**Lecturer:** Take a model GaN HEMT with 500 parallel fins under the gate, each 100 nm wide, at a pitch of 200 nm. Between the source contact and the fins lies a continuous electron sheet of length $L=$ 1000 nm that spans the full pitch of every fin. At which drain current does velocity saturation in this access sheet halve the extrinsic transconductance?

These are the premises:

- Gate current, contact resistance and intrinsic output conductance are zero, and current in the access sheet is uniform.
- The sheet density without trapping is $n_0=$ 10¹³ cm⁻² (assumed). Fixed trapped charge removes $n_t=$ 6 × 10¹² cm⁻² (assumed) from the access sheet, leaving $n_a=n_0-n_t$.
- Carriers of charge magnitude $q$ move at speed $v=\mu E/[1+(\mu E/v_s)^b]^{1/b}$ in a field of magnitude $E$, with assumed $\mu=$ 1500 cm²/(V s), $v_s=$ 1.5 × 10⁷ cm/s and $b=$ 2.
- The intrinsic transconductance is constant, $g_0=\gamma W_c$, where $W_c$ is the summed fin width and $\gamma=$ 500 mA/(V mm) is assumed.

**Student:** Here is my solution.

### Wrong attempt: the answer below is incorrect

1. The current passes through the fins, so the device width is $W=Nw=$ 0.0500 mm, in the channel and in the access sheet.
2. The access sheet then has $R_0=L/(qn_a\mu W)=$ 20.8 Ω and a saturation current $I_a=qn_aWv_s=$ 48.1 mA.
3. With $x=I/I_a$, the half-value condition is
$$x^b=1-\left[\frac{g_0R_0}{1+2g_0R_0}\right]^{b/(b+1)}.$$
4. Here $g_0R_0=$ 0.520, so $x=$ 0.773 and $I=$ 37.2 mA.

### The symptom

**Lecturer:** Add one datum to the exercise: in this same trap state, the device carries 60 mA.

**Student:** That is above my $I_a$. Couldn't a larger field push it through?

**Lecturer:** No. In the velocity law, $v<v_s$ at every finite field, so the current stays below $I_a$. Your access sheet cannot carry the stated current.

**Student:** Then perhaps step 3 is wrong.

**Lecturer:** Step 3 will survive. The faulty line is step 1. The fins set the channel width, but the access sheet also conducts across the gaps between fin positions. Its width is $W_a=Np=$ 0.100 mm.

### The mended derivation

**Student:** Prove step 3, then, with the two widths kept apart.

**Lecturer:** Current continuity in the access sheet gives $I=qn_aW_av$. Define
$$I_a=qn_aW_av_s,\qquad R_0=\frac{L}{qn_a\mu W_a},\qquad x=\frac{I}{I_a}=\frac{v}{v_s}.$$
Solving the velocity law for the field gives $\mu E/v_s=x/(1-x^b)^{1/b}$. The voltage drop $V_s=EL$ is therefore
$$V_s=\frac{R_0I}{(1-x^b)^{1/b}}.$$
Its derivative is the differential source resistance:
$$R_s=\frac{dV_s}{dI}=R_0\left[\frac{1}{(1-x^b)^{1/b}}+\frac{x^b}{(1-x^b)^{1+1/b}}\right]=\frac{R_0}{(1-x^b)^{1+1/b}}.$$

**Student:** Why the derivative, and not $V_s/I$?

**Lecturer:** Transconductance concerns small changes. A change $dV_{GS}$ at the terminals changes the intrinsic gate voltage by $dV_{GS}-R_s\,dI$. Hence $dI=g_0(dV_{GS}-R_s\,dI)$, and
$$g_m=\frac{dI}{dV_{GS}}=\frac{g_0}{1+g_0R_s}.$$
As $x\to0$, this tends to $g_0/(1+g_0R_0)$. Half that value requires
$$1+g_0R_s=2(1+g_0R_0),\qquad\text{so}\qquad \frac{R_s}{R_0}=\frac{1+2g_0R_0}{g_0R_0}.$$
Inserting $R_s$ and raising both sides to the power $-b/(b+1)$ gives
$$1-x^b=\left[\frac{g_0R_0}{1+2g_0R_0}\right]^{b/(b+1)},$$
which is your step 3. The widths enter through
$$g_0R_0=\frac{\gamma L}{qn_a\mu}\,\frac{W_c}{W_a}.$$

**Student:** And the numbers?

**Lecturer:** For the model device:

| Quantity | Equal widths (wrong) | Separate widths |
|---|---:|---:|
| $R_0$ (Ω) | 20.8 | 10.4 |
| $I_a$ (mA) | 48.1 | 96.1 |
| $g_0R_0$ | 0.520 | 0.260 |
| $x$ at half transconductance | 0.773 | 0.832 |
| $I$ at half transconductance (mA) | 37.2 | 80.0 |

The stated 60 mA now lies below $I_a$.

Separate and equal widths are compared here through the drain current at which $g_m$ has fallen to a given fraction of its low-current value, with $L=$ 1000 nm and $n_a=$ 4 × 10¹² cm⁻² held fixed. At half transconductance the curves give 80.0 mA and 37.2 mA, respectively. The equal-width curve never reaches the stated current, while the separate-width curve crosses it before the transconductance has halved.

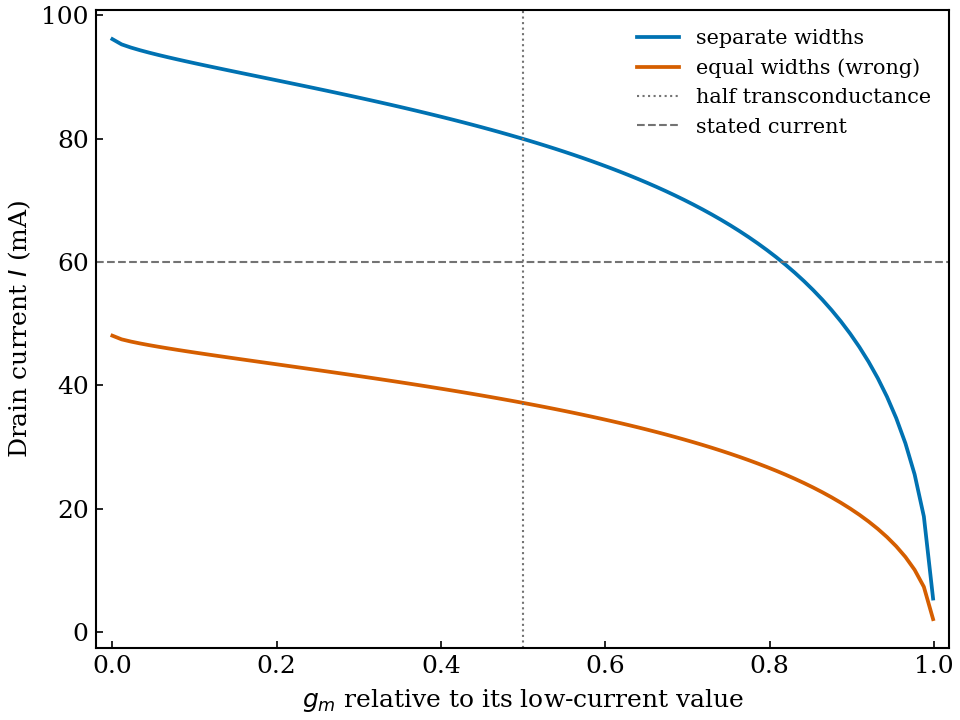

**Student:** But the fins are narrower. Don't they saturate first?

**Lecturer:** Give them the undepleted density $n_0$ and the same $v_s$. Their limit is $qn_0W_cv_s=$ 120 mA, above the access limit. Trapping has lowered the access density enough to outweigh its greater width.

### The size of the error

**Student:** So my current is low by the width ratio?

**Lecturer:** By more than that. Your $I_a$ is low by the factor $W_c/W_a=$ 0.500. Your $g_0R_0$ is also too large by $W_a/W_c$. With $u=g_0R_0$,
$$\frac{d}{du}\left(\frac{u}{1+2u}\right)=\frac{1}{(1+2u)^2}>0,$$
so a larger $u$ lowers $x$ at the half-value point. Both errors act in the same direction. Your answer is 0.465 times the correct current, an underestimate of 53.5 %. For this model device, the transconductance halves at **80.0 mA**.